\section*{Surface barrier refraction: what the lossless assumption does}

An atom that crosses a flat attractive surface barrier is refracted, and an atom coming back from the solid escapes only if its normal motion can pay for the barrier. The lossless formulas for both effects assume that the atom loses no energy to the solid inside the barrier layer. This page drops that assumption and derives the first correction.

\subsection*{Conventions and the lossless result}

Angles are measured from the surface normal. The potential energy is zero outside and $-U$ inside, with $U>0$. An entering atom of mass $m$ has kinetic energy $E$ and angle $\theta_{\rm o}$ outside, and angle $\theta_{\rm i}$ inside. A backscattered atom has kinetic energy $K$ and angle $\theta$ at the inner edge of the barrier layer. Motion is classical.

A flat static barrier exerts no force along the surface, so without drag the parallel momentum is conserved:
\begin{equation}
\sqrt{2mE}\,\sin\theta_{\rm o}=\sqrt{2m(E+U)}\,\sin\theta_{\rm i}.
\end{equation}
Hence
\begin{equation}
\sin\theta_{\rm i}=\sin\theta_{\rm o}\sqrt{\frac{E}{E+U}},
\qquad
\cos^2\theta>\frac{U}{K}\quad\text{(escape)}.
\end{equation}
The second relation says that the normal kinetic energy $K\cos^2\theta$ must exceed $U$.

\subsection*{Where the assumption enters}

It enters twice. Energy conservation puts $E+U$ under the root and $U$ in the escape condition. Conservation of parallel momentum needs a flat barrier and also the absence of drag along the surface. A drag force breaks both steps, even at a perfectly flat surface.

Take a barrier layer of thickness $w$ in which the potential changes linearly, and add a drag force $-\gamma\mathbf v$ with constant $\gamma$ and no random force. Define
\begin{equation}
v_U=\sqrt{\frac{2U}{m}},\qquad \eta=\frac{\gamma w}{m v_U}.
\end{equation}
The number $\eta$ measures the drag, and the lossless result is the case $\eta=0$. Because the drag is linear in velocity, the normal and parallel equations of motion stay separate. Escape therefore remains a condition on the normal motion.

\subsection*{Correction to escape}

Let $y$ be the distance travelled outward through the layer and $u$ the normal speed. Then
\begin{equation}
m u\,\frac{du}{dy}=-\frac{U}{w}-\gamma u .
\end{equation}
At threshold the atom starts with $u=q\,v_U$ and reaches the outer edge with $u=0$. Separating variables and writing $u=v_U s$ gives
\begin{equation}
1=\int_0^q\frac{2s\,ds}{1+2\eta s}
=\frac{q}{\eta}-\frac{\ln(1+2\eta q)}{2\eta^2}.
\label{eq:closed}
\end{equation}
To first order in $\eta$ the integral is $q^2-\tfrac43\eta q^3$. Since $q=1$ without drag, $q^2=1+\tfrac43\eta$, and the escape condition becomes
\begin{equation}
\cos^2\theta>\frac{U}{K}\left(1+\frac43\,\eta\right).
\label{eq:escape}
\end{equation}
Drag thus acts as an increase of the barrier by $\tfrac43\eta U$.

The threshold normal energy in units of $U$, which is $q^2$ and depends only on $\eta$, is plotted against $\eta$ from the full equation~(\ref{eq:closed}) and to first order. The two curves merge at small $\eta$, where both approach the lossless value. With growing drag the full result rises increasingly above the straight line, so the first-order condition underestimates the energy needed for escape.

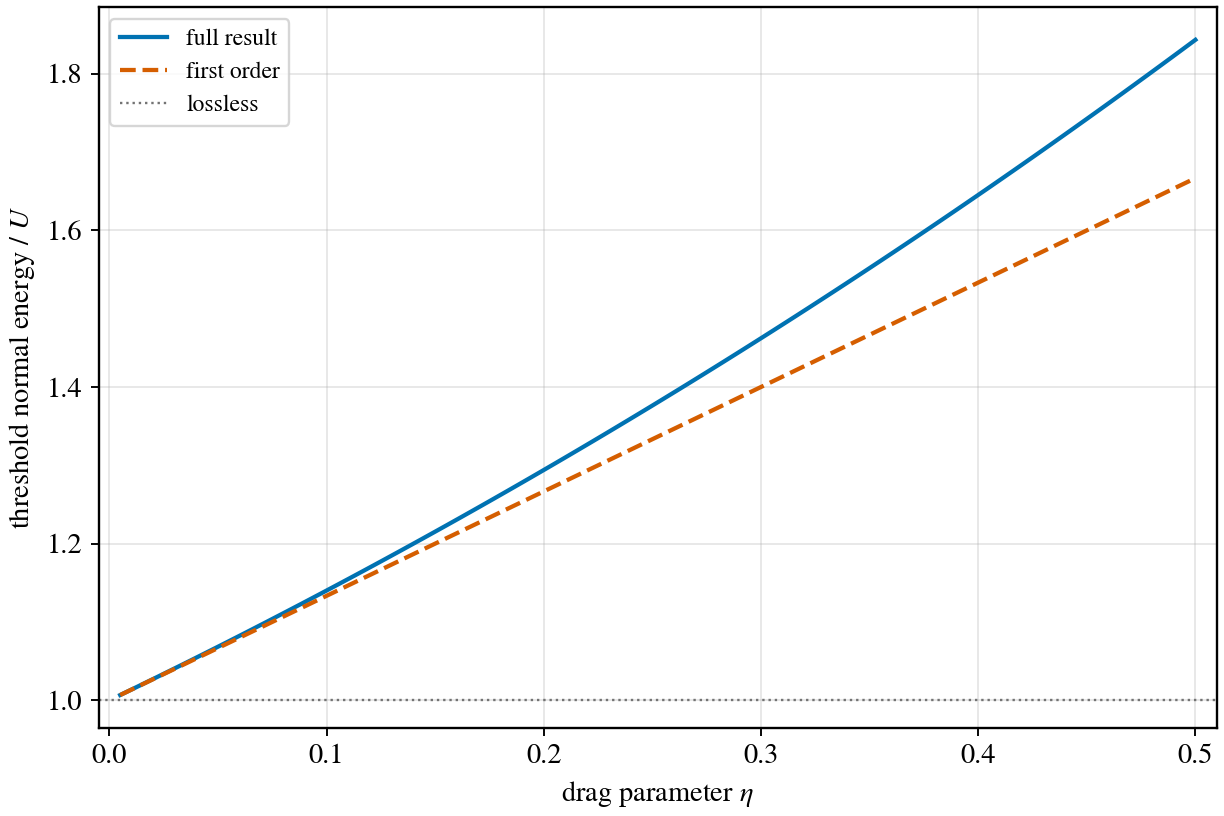

For a flux onto the barrier distributed as $\cos\theta\,d\Omega$, the escaping fraction is the integral of $2\sin\theta\cos\theta$ up to the critical angle:
\begin{equation}
P=1-\frac{U}{K}\left(1+\frac43\,\eta\right).
\label{eq:fraction}
\end{equation}
Relative to its lossless value, $P$ falls by $\tfrac43\eta\,U/(K-U)$. This first-order relative loss grows as $K$ approaches $U$ from above. Equation~(\ref{eq:fraction}) is of first order in $\eta$ and presumes $K>U\left(1+\tfrac43\eta\right)$, so that the critical angle of condition~(\ref{eq:escape}) exists.

\subsection*{Correction to refraction on entry}

Let $u_0$ be the normal speed outside and $u_1=\sqrt{u_0^2+v_U^2}$ the lossless normal speed inside, with $\rho=u_0/u_1$. The lossless crossing takes the time $2w/(u_0+u_1)$. To first order, the parallel speed therefore drops by the fraction
\begin{equation}
\frac{2\gamma w}{m u_1(1+\rho)} .
\end{equation}
The work done by drag on the normal motion is $\gamma\int u\,dz$, taken along the lossless motion:
\begin{equation}
\int_0^w u\,dz=\frac{2w}{3}\,\frac{u_1^2+u_1u_0+u_0^2}{u_1+u_0}.
\end{equation}
Dividing this work by $m u_1^2$ gives the fractional drop of the normal speed,
\begin{equation}
\frac{2\gamma w}{3m u_1}\,\frac{1+\rho+\rho^2}{1+\rho}.
\end{equation}
The tangent of the inner angle is the ratio of the two speeds, so the drops subtract. With $\gamma w/(m u_1)=\eta\sqrt{1-\rho^2}$, the tangent is reduced by the fraction
\begin{equation}
D=\frac{2\eta}{3}\,\frac{(2+\rho)(1-\rho)^{3/2}}{(1+\rho)^{1/2}},
\qquad
\rho^2=\frac{E\cos^2\theta_{\rm o}}{E\cos^2\theta_{\rm o}+U}.
\end{equation}
A small fractional change of the tangent changes the sine by $\cos^2\theta_{\rm i}$ times that fraction. Hence
\begin{equation}
\sin\theta_{\rm i}=\sin\theta_{\rm o}\sqrt{\frac{E}{E+U}}
\left[1-D\,\frac{E\cos^2\theta_{\rm o}+U}{E+U}\right].
\label{eq:entry}
\end{equation}
Since $D>0$ for $0\le\rho<1$, drag turns an obliquely entering atom slightly further towards the normal.

\subsection*{Size for hydrogen from B$_{18}$H$_x^+$ entering silicon}

Consider a hydrogen atom released from the cluster that reaches the surface with $E=E_0=$ 10 eV at $\theta_{\rm o}=$ 60$^\circ$. The silicon target is represented by a model with three assumed parameters: barrier $U=$ 2 eV, layer thickness $w=$ 0.2 nm, and stopping force $S=$ 2 eV/nm at kinetic energy $E_0$. The numbers below belong to this model.

The drag coefficient is $\gamma=S/\sqrt{2E_0/m}$. The mass then cancels from the drag parameter:
\begin{equation}
\eta=\frac{S w}{2\sqrt{E_0U}} .
\end{equation}
This gives $\eta=$ 0.0447.

\paragraph{Entry.} Without drag the inner angle is 52.24$^\circ$. Equation~(\ref{eq:entry}) changes it to 52.02$^\circ$, with a relative reduction of the sine of 0.30\%.

\paragraph{Escape.} The normal energy needed for escape rises from 2 eV to 2.119 eV, an increase of 5.96\%. Solving equation~(\ref{eq:closed}) without expansion gives 2.122 eV. The table lists the critical angle and the escaping fraction for three internal energies, from equations~(\ref{eq:escape}) and~(\ref{eq:fraction}).

\begin{center}
\begin{tabular}{ccccc}
\hline
$K$ (eV) & \multicolumn{2}{c}{critical angle} & \multicolumn{2}{c}{escaping fraction $P$}\\
 & lossless & with drag & lossless & with drag\\
\hline
10 & 63.4$^\circ$ & 62.6$^\circ$ & 0.800 & 0.788\\
5 & 50.8$^\circ$ & 49.4$^\circ$ & 0.600 & 0.576\\
3 & 35.3$^\circ$ & 32.8$^\circ$ & 0.333 & 0.294\\
\hline
\end{tabular}
\end{center}

At $K=$ 3 eV the escaping fraction falls by 11.9\% of its lossless value. In this model the relative correction to the escape threshold is larger than that to the sine of the entry angle. On entry the losses of parallel and normal speed partly cancel in the angle, whereas at the escape threshold the whole normal energy loss adds to the barrier.